# Sensitivity of the Redhead energy to the assumed prefactor

## Premises and conventions

A surface carrying an adsorbed layer is heated, and the rate at which a product leaves it is recorded against temperature. Let $\theta$ be the amount of the desorbing species still on the surface, as a fraction of a saturated layer, and let $r=-d\theta/dt$ be the desorption rate. Three premises define the problem.

**Rate law.** Desorption is a single irreversible first-order step with an Arrhenius rate constant,

$$r=k(T)\,\theta,\qquad k(T)=\nu\,e^{-E/RT}. \tag{1}$$

The activation energy $E>0$ and the prefactor $\nu>0$ are independent of coverage and temperature, and nothing readsorbs. Here $E$ is a molar energy and $R$ is the gas constant, so the energy per molecule is $E/N_A$, with $N_A$ the Avogadro constant.

**Heating.** The surface has a uniform absolute temperature $T=T_0+\beta t$, with a constant heating rate $\beta>0$. The coverage at $t=0$ is $\theta_0>0$.

**Signal.** The recorded signal is proportional to $r$, with a constant factor and no delay. It has a maximum at a temperature $T_p>T_0$.

We call the value of $E$ that places the maximum of $r$ at the measured $T_p$, for the known $\beta$ and an assumed $\nu$, the *Redhead energy*. Unless stated otherwise, derivatives with respect to $\nu$ are taken at fixed $T_p$ and $\beta$. They therefore compare different analyses of one and the same measurement. The symbol $\ln\nu$ means the natural logarithm of $\nu$ divided by a fixed unit of frequency; that unit drops out of every difference and differential.

## The peak condition

Since $dT=\beta\,dt$, the rate law becomes an equation in temperature,

$$\frac{d\theta}{dT}=-\frac{k(T)}{\beta}\,\theta. \tag{2}$$

Separating the variables and integrating from the start of the ramp gives

$$\theta(T)=\theta_0\exp\left[-\frac{1}{\beta}\int_{T_0}^{T}k(T')\,dT'\right].$$

The coverage is positive at every finite temperature. The rate is then positive too, and its maximum coincides with that of $\ln r=\ln k+\ln\theta$. Equation (1) gives $d\ln k/dT=E/RT^2$, and Eq. (2) gives $d\ln\theta/dT=-k/\beta$. Their sum is

$$\frac{d\ln r}{dT}=\frac{E}{RT^2}-\frac{\nu}{\beta}\,e^{-E/RT}. \tag{3}$$

The first term, which describes the growth of the rate constant, falls strictly towards zero as $T$ rises. The subtracted term, which describes the depletion of the layer, rises strictly towards $\nu/\beta$. The right-hand side is therefore strictly decreasing and becomes negative at high temperature. It can vanish at no more than one temperature, and there it passes from positive to negative, so that $r$ has a maximum. By the third premise this temperature is $T_p$. Setting Eq. (3) to zero yields the Redhead peak condition,

$$\frac{E}{RT_p^2}=\frac{\nu}{\beta}\,e^{-E/RT_p}. \tag{4}$$

Neither $\theta_0$ nor $T_0$ appears in Eq. (4). Within the premises, the peak position ties together the four quantities $E$, $\nu$, $\beta$ and $T_p$ and no others.

## Solving for the energy

Introduce the dimensionless variables

$$x=\frac{E}{RT_p},\qquad y=\frac{\nu T_p}{\beta}.$$

The unknown energy is contained in $x$, whereas $y$ is built from the measured quantities and the assumed prefactor. Multiplying Eq. (4) by $T_p\,e^{x}$ separates the two:

$$x\,e^{x}=y,\qquad\text{or}\qquad x+\ln x=\ln y. \tag{5}$$

For $x>0$ the function $xe^x$ has the positive derivative $(1+x)e^x$, and it runs from zero to infinity. Every $y>0$ thus has one positive solution $x$, which by the inverse function theorem is a smooth, increasing function of $y$. This function is the principal branch of the Lambert function $W$, so the Redhead energy is

$$E=RT_p\,W\!\left(\frac{\nu T_p}{\beta}\right). \tag{6}$$

Equation (6) returns an energy for every positive prefactor. Each pair $(\nu,E)$ obtained in this way satisfies Eq. (4), and by the argument following Eq. (3) each produces a desorption curve whose maximum is at the same $T_p$. One peak position at one heating rate consequently determines a curve in the plane of $\ln\nu$ and $E$, and the assumed prefactor selects a point on it. The sensitivity of the energy to the prefactor is the slope of this curve.

Equation (4) also gives the rate constant at the peak:

$$k(T_p)=\nu\,e^{-x}=\frac{\beta}{T_p}\,x. \tag{7}$$

Along the curve, $k(T_p)$ is therefore proportional to the inferred energy.

## The differential sensitivity

At fixed $T_p$ and $\beta$, the logarithms of $y$ and $\nu$ differ by a constant, so $d\ln y=d\ln\nu$. Differentiating the logarithmic form of Eq. (5) gives

$$\left(1+\frac{1}{x}\right)dx=d\ln\nu,$$

and hence

$$\frac{dx}{d\ln\nu}=\frac{x}{1+x}\equiv s(x). \tag{8}$$

Because $E=RT_p\,x$ and $T_p$ is held fixed, multiplication by $RT_p$ gives the central result:

$$\boxed{\;\left(\frac{\partial E}{\partial\ln\nu}\right)_{T_p,\beta}=RT_p\,\frac{x}{1+x},\qquad x=\frac{E}{RT_p}\;} \tag{9}$$

The dimensionless slope $s(x)=1-1/(1+x)$ lies between zero and one and increases with $x$. A larger assumed prefactor thus gives a larger energy, and the increase per unit of $\ln\nu$ is less than $RT_p$. For $x\gg1$ the slope approaches $RT_p$, with a fractional deficit $1/(1+x)$. In this regime the scale of the sensitivity is set by the peak temperature, and the energy enters through the small deficit.

Dividing Eq. (9) by $E$ gives the relative sensitivity,

$$\left(\frac{\partial\ln E}{\partial\ln\nu}\right)_{T_p,\beta}=\frac{1}{1+x}. \tag{10}$$

As $x$ grows, the absolute sensitivity saturates while the relative sensitivity tends to zero.

The curvature follows from the chain rule. Since $ds/dx=1/(1+x)^2$ and $dx/d\ln\nu=s$,

$$\left(\frac{\partial^2E}{\partial(\ln\nu)^2}\right)_{T_p,\beta}=RT_p\,\frac{x}{(1+x)^3}. \tag{11}$$

This is positive, so $E$ is a convex function of $\ln\nu$. It is also smaller than $RT_p/(1+x)^2$, so the curvature tends to zero for large $x$.

## A finite error in the prefactor

Let $\nu$ be the prefactor that governs the desorption and $E$ the corresponding energy. Suppose that the analysis uses $\nu'=f\nu$ instead, with $f>0$ and $f\ne1$, and returns $E'=RT_p\,x'$. Write $L=\ln f$ and $\Delta E=E'-E$. Both analyses satisfy Eq. (5):

$$x+\ln x=\ln y,\qquad x'+\ln x'=\ln y+L.$$

Subtracting the first equation from the second and multiplying by $RT_p$ gives

$$\Delta E=RT_p\left(\ln f-\ln\frac{E'}{E}\right). \tag{12}$$

The first term is the change of energy that would keep $\nu e^{-E/RT_p}$ constant when $\nu$ is multiplied by $f$. The second term arises because, by Eq. (7), the rate constant at the peak must itself change by the factor $E'/E$. Since $E'>E$ when $f>1$ and $E'<E$ when $f<1$, the second term opposes the first in both cases.

### Bounds on the shift

Equation (12) contains the unknown $E'$ on both sides. Explicit bounds follow from the mean value theorem, applied to $x$ as a function of $\ln\nu$ over the interval of length $|L|$. Because this function is monotonic, there is a value $\xi$ strictly between $x$ and $x'$ for which $x'-x=s(\xi)L$. Thus

$$\Delta E=RT_p\,(1-\eta)\ln f,\qquad \eta=\frac{1}{1+\xi}. \tag{13}$$

We call $\eta$ the shortfall: it is the fraction by which $|\Delta E|$ falls below $RT_p|\ln f|$. As $0<\eta<1$, we have $|x'-x|<|L|$ and

$$|\Delta E|<RT_p\,|\ln f| \tag{14}$$

for every positive energy and every factor $f\neq1$.

If the prefactor is overestimated, $f>1$, then $x<\xi<x'<x+L$. Inserting the two ends of this interval into Eq. (13) gives

$$\frac{1}{1+x+L}<\eta<\frac{1}{1+x}\qquad(f>1). \tag{15}$$

If it is underestimated, $f<1$, then $x-|L|<x'<\xi<x$. Provided that $x>|L|$, the same step gives

$$\frac{1}{1+x}<\eta<\frac{1}{1+x-|L|}\qquad(f<1). \tag{16}$$

Equation (14) also converts a required accuracy of the energy into a condition on the prefactor. To keep $|\Delta E|$ below a tolerance $\varepsilon$, it is sufficient that

$$e^{-\varepsilon/RT_p}\le f\le e^{\varepsilon/RT_p}. \tag{17}$$

This condition can be evaluated from the peak temperature without knowledge of $E$.

### A tenfold error

For $f=10$, Eqs. (13) and (15) give

$$\frac{x}{1+x}\,RT_p\ln10<\Delta E<RT_p\ln10. \tag{18}$$

Here $\ln10$ = 2.303. When $x\gg1$ the two bounds close in on each other, and a tenfold overestimate raises the Redhead energy by nearly 2.3 $RT_p$. By Eq. (16), a tenfold underestimate lowers it by nearly the same amount. At a given $T_p$, any two energies that both satisfy $x\gg1$ therefore suffer nearly the same absolute shift, however different they are from each other. Their relative shifts differ, since division of Eq. (18) by $E$ gives

$$\frac{\ln10}{1+x}<\frac{\Delta E}{E}<\frac{\ln10}{x}.$$

The condition $x\gg1$ is needed. To see this, divide $x'e^{x'}=fy$ by $xe^x=y$, which gives $x'/x=f\,e^{x-x'}$. As $y\to0$ at fixed $f$, both $x$ and $x'$ tend to zero and the exponential tends to one. Then

$$\frac{\Delta E}{E}\to f-1\qquad(x\to0).$$

In this limit the shift is proportional to the energy, and its ratio to $RT_p$ tends to zero. The near independence of $E$ is a property of the large-$x$ part of the curve.

The bounds of Eq. (18) are compared in the figure with the exact shift from Eq. (6), plotted as $|\Delta E|/RT_p$ against $x$ for a tenfold error in the prefactor at fixed $T_p$ and $\beta$. The shift for an overestimate lies between the tangent estimate $s(x)\ln10$ and the limit $\ln10$, while that for an underestimate is smaller in magnitude than either. Both shifts vanish as $x\to0$ and level off towards $\ln10$ for large $x$; at $x$ = 31.7, the value in the SiCl₂ illustration below, they are already close to this limit.

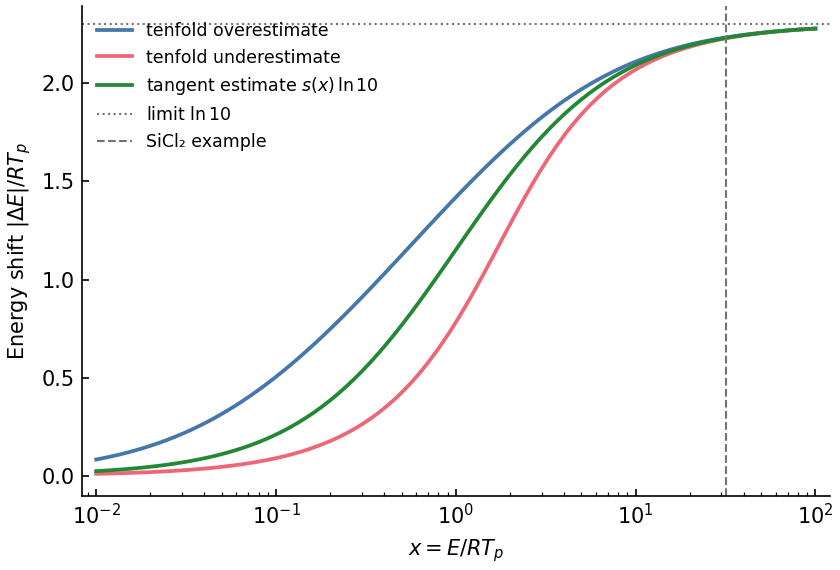

### Accuracy of the tangent

Equation (9) gives the linear estimate $\Delta E\approx RT_p\,s(x)L$. Taylor's theorem with the Lagrange remainder, together with Eq. (11), gives its error:

$$\Delta E-RT_p\,s(x)L=\frac{RT_pL^2}{2}\,\frac{\zeta}{(1+\zeta)^3},$$

where $\zeta$ lies between $x$ and $x'$. Let $x_{\min}$ be the smaller of $x$ and $x'$. Since $\zeta/(1+\zeta)^3<1/(1+\zeta)^2$,

$$0<\Delta E-RT_p\,s(x)L<\frac{RT_pL^2}{2(1+x_{\min})^2}. \tag{19}$$

The remainder is positive for either sign of $L$. It adds to an upward shift and reduces the magnitude of a downward one. Multiplying the prefactor by a given factor greater than one therefore raises the energy by more than dividing by that factor lowers it.

## The logarithmic form of the Redhead formula

Equation (5) may be written $x=\ln y-\ln x$. Replacing $\ln x$ on the right by a constant $c=\ln x_r$, where $x_r$ is a chosen reference value, gives an explicit formula,

$$E_{\log}=RT_p\left(\ln\frac{\nu T_p}{\beta}-c\right). \tag{20}$$

Subtracting $E=RT_p(\ln y-\ln x)$ shows that its error is

$$E_{\log}-E=RT_p\ln\frac{x}{x_r},$$

which vanishes at $x=x_r$. Because $c$ is constant, Eq. (20) has the slope $RT_p$ with respect to $\ln\nu$, and a factor $f$ in the prefactor shifts $E_{\log}$ by $RT_p\ln f$ for any choice of $c$. The logarithmic form thus reproduces the first term of Eq. (12) and omits the second. Its slope exceeds that of Eq. (9) by the factor $1+1/x$, and its finite shift equals the upper bound in Eq. (14).

## Comparison with errors in heating rate and temperature

Now let all three inputs of Eq. (6) vary. The definition of $y$ gives $d\ln y=d\ln\nu+d\ln T_p-d\ln\beta$. Equation (5) gives $(1+x)\,d\ln x=d\ln y$, and the definition of $x$ gives $d\ln E=d\ln T_p+d\ln x$. Combining the three relations,

$$d\ln E=\frac{d\ln\nu-d\ln\beta+(2+x)\,d\ln T_p}{1+x}. \tag{21}$$

The prefactor and the heating rate enter Eq. (6) as the ratio $\nu/\beta$. Overestimating $\beta$ by some factor is therefore equivalent to underestimating $\nu$ by that factor, and the finite bounds above apply to it with $f$ inverted.

A small fractional error in $T_p$ carries $2+x$ times the weight of the same fractional error in $\nu$. In absolute terms,

$$\left(\frac{\partial E}{\partial T_p}\right)_{\nu,\beta}=R\,\frac{x(2+x)}{1+x}. \tag{22}$$

Equation (21) also compares different binding states that share the same $\nu$ and $\beta$. Setting $d\ln\nu=d\ln\beta=0$ gives

$$\left(\frac{\partial\ln T_p}{\partial\ln E}\right)_{\nu,\beta}=\frac{1+x}{2+x}.$$

A more strongly bound state desorbs at a higher temperature, and for $x\gg1$ the peak temperature is nearly proportional to the energy. The shift per decade then grows from state to state along with $T_p$. The statement that the shift is nearly independent of $E$ refers to a given peak temperature, or equivalently to the shift measured in units of $RT_p$.

## Extension to second-order desorption

If the product forms from two adsorbed units, we replace Eq. (1) by the premise

$$r=\nu_2\,\theta^2e^{-E/RT},$$

with constant $\nu_2$ and $E$. Any stoichiometric factor is included in $\nu_2$, which is a frequency because $\theta$ is dimensionless. The premises on heating and signal are kept, and in this section the ramp is taken to start from $T_0=0$. Separation of variables gives

$$\frac{1}{\theta}=\frac{1}{\theta_0}+\frac{\nu_2}{\beta}J(T),\qquad J(T)=\int_0^Te^{-E/RT'}\,dT'.$$

Differentiating $\ln r$ as before, now with the term $2\ln\theta$, gives the peak condition

$$\frac{E}{RT_p^2}=\frac{2\nu_2\,\theta(T_p)}{\beta}\,e^{-x}. \tag{23}$$

The coverage at the peak appears here, so $J(T_p)$ is needed. Substitute $E/RT'=x+u$, for which $T'=T_p\,x/(x+u)$ and $dT'=-T_p\,x\,du/(x+u)^2$. The result is

$$J(T_p)=\frac{T_p\,e^{-x}}{x}\,g(x),\qquad g(x)=\int_0^\infty\frac{e^{-u}\,du}{(1+u/x)^2}.$$

Define $y_2=\nu_2\theta_0T_p/\beta$, so that $\theta_0/\theta(T_p)=1+y_2e^{-x}g/x$. Multiplying Eq. (23) by $T_p\,\theta_0/\theta(T_p)$ gives $x+y_2e^{-x}g=2y_2e^{-x}$, and solving for $y_2$ yields

$$\frac{x\,e^x}{2-g(x)}=y_2. \tag{24}$$

The integrand of $g$ is positive and smaller than $e^{-u}$ for $u>0$, so $0<g<1$. Differentiation under the integral sign gives

$$\frac{dg}{dx}=\frac{2}{x^2}\int_0^\infty\frac{u\,e^{-u}\,du}{(1+u/x)^3},\qquad 0<\frac{dg}{dx}<\frac{2}{x^2},$$

where the upper bound uses $\int_0^\infty ue^{-u}du=1$. The left-hand side of Eq. (24) therefore increases strictly from zero to infinity, and each $y_2$ determines one energy.

The stationary point is the maximum of the rate. Indeed, multiplying Eq. (24) by $x$ gives $x^2e^x/(2-g)=\nu_2\theta_0E/R\beta$, which has one root $x$, and hence one $T_p$, for given kinetic parameters. The positive rate vanishes both as $T\to0$ and as $T\to\infty$, so its single stationary point is a maximum.

Now take the logarithmic differential of Eq. (24) at fixed $T_p$, $\beta$ and $\theta_0$:

$$d\ln\nu_2=\left(\frac{1}{s(x)}+\delta\right)dx,\qquad\delta=\frac{dg/dx}{2-g}.$$

Since $2-g>1$, the added term satisfies $0<\delta<2/x^2$. The sensitivity is

$$\frac{\partial E}{\partial\ln\nu_2}=RT_p\,s_2(x),\qquad s_2=\frac{s}{1+s\delta}. \tag{25}$$

The difference between the two slopes is $s-s_2=s^2\delta/(1+s\delta)$, which is positive and less than $s^2\delta$. With $s=x/(1+x)$ and the bound on $\delta$, this gives

$$0<s(x)-s_2(x)<\frac{2}{(1+x)^2}. \tag{26}$$

Thus $s_2$ is also less than one and tends to one for large $x$. By the mean value theorem, Eq. (14) holds for second-order desorption as well, and for $x\gg1$ the shift per decade again approaches $RT_p\ln10$. Because $y_2$ contains the product $\nu_2\theta_0$, an error by some factor in the initial coverage shifts the energy as much as an error by that factor in the prefactor.

## Numerical illustration: SiCl₂ from chlorinated Si(100)

Consider a model of a chlorinated Si(100) surface that releases SiCl₂ in a single peak. As the conditions of the exercise, take $T_p$ = 900 K and $\beta$ = 5 K/s. Assume first-order kinetics, with $\theta$ the coverage of surface units that leave as SiCl₂, and an assumed prefactor $\nu$ = 10¹³ s⁻¹. The energies that follow belong to this model and are not measured properties of the surface.

The thermal energy at the peak is $RT_p$ = 7.483 kJ/mol, and $y$ = 1.80 × 10¹⁵. Equation (6) gives $x$ = 31.67 and

$E$ = 237.0 kJ/mol, or 2.46 eV per molecule.

The dimensionless slope is $s$ = 0.9694. By Eq. (9), the energy changes by 7.254 kJ/mol per unit of $\ln\nu$.

The table repeats the analysis of the same peak with the prefactor $f\nu$. The fourth column is the shift obtained from Eq. (6), the fifth is the tangent estimate, and the last is the shift given by the logarithmic form, Eq. (20). All energies are in kJ/mol.

| $f$ | $x'$ | $E'$ | $\Delta E$ | $RT_p\,s\ln f$ | $RT_p\ln f$ |
|---|---|---|---|---|---|
| $10^{-2}$ | 27.22 | 203.7 | -33.33 | -33.41 | -34.46 |
| $10^{-1}$ | 29.44 | 220.3 | -16.68 | -16.70 | -17.23 |
| $1$ | 31.67 | 237.0 | 0 | 0 | 0 |
| $10$ | 33.91 | 253.7 | 16.72 | 16.70 | 17.23 |
| $10^{2}$ | 36.14 | 270.5 | 33.47 | 33.41 | 34.46 |

For the tenfold overestimate, the shortfall from $RT_p\ln10$ is $\eta$ = 2.96 %, between the bounds 2.86 % and 3.06 % of Eq. (15). For the tenfold underestimate it is 3.17 %, between the bounds 3.06 % and 3.29 % of Eq. (16). The upward shift is the larger in magnitude, as convexity requires. It exceeds the tangent estimate by 0.017 kJ/mol, below the bound of 0.019 kJ/mol from Eq. (19).

Equation (22) gives a temperature sensitivity of 0.271 kJ/(mol K). Solving Eq. (6) for the peak temperature shows that, with the original prefactor, the reading would have to be too high by 62 K to imitate the tenfold overestimate. By Eq. (17), an energy tolerance of 5 kJ/mol is met if the prefactor is known to within a factor of 1.95.

Suppose instead that SiCl₂ forms from two adsorbed SiCl units by second-order kinetics, with an assumed product $\nu_2\theta_0$ equal to the value of $\nu$ above. Equation (24) then gives $E$ = 237.4 kJ/mol, Eq. (25) gives $s_2$ = 0.9680, and a tenfold overestimate of $\nu_2$ raises the energy by 16.70 kJ/mol. Changing the reaction order in this way moves the energy by 0.41 kJ/mol, less than a tenth of the shift caused by one decade in the prefactor.

In the first-order model, one decade upward in the prefactor thus adds 16.7 kJ/mol, or 0.173 eV per molecule, to the Redhead energy. This is 2.23 $RT_p$, against the limiting value of 2.30 $RT_p$, and it amounts to 7.1 % of the energy itself.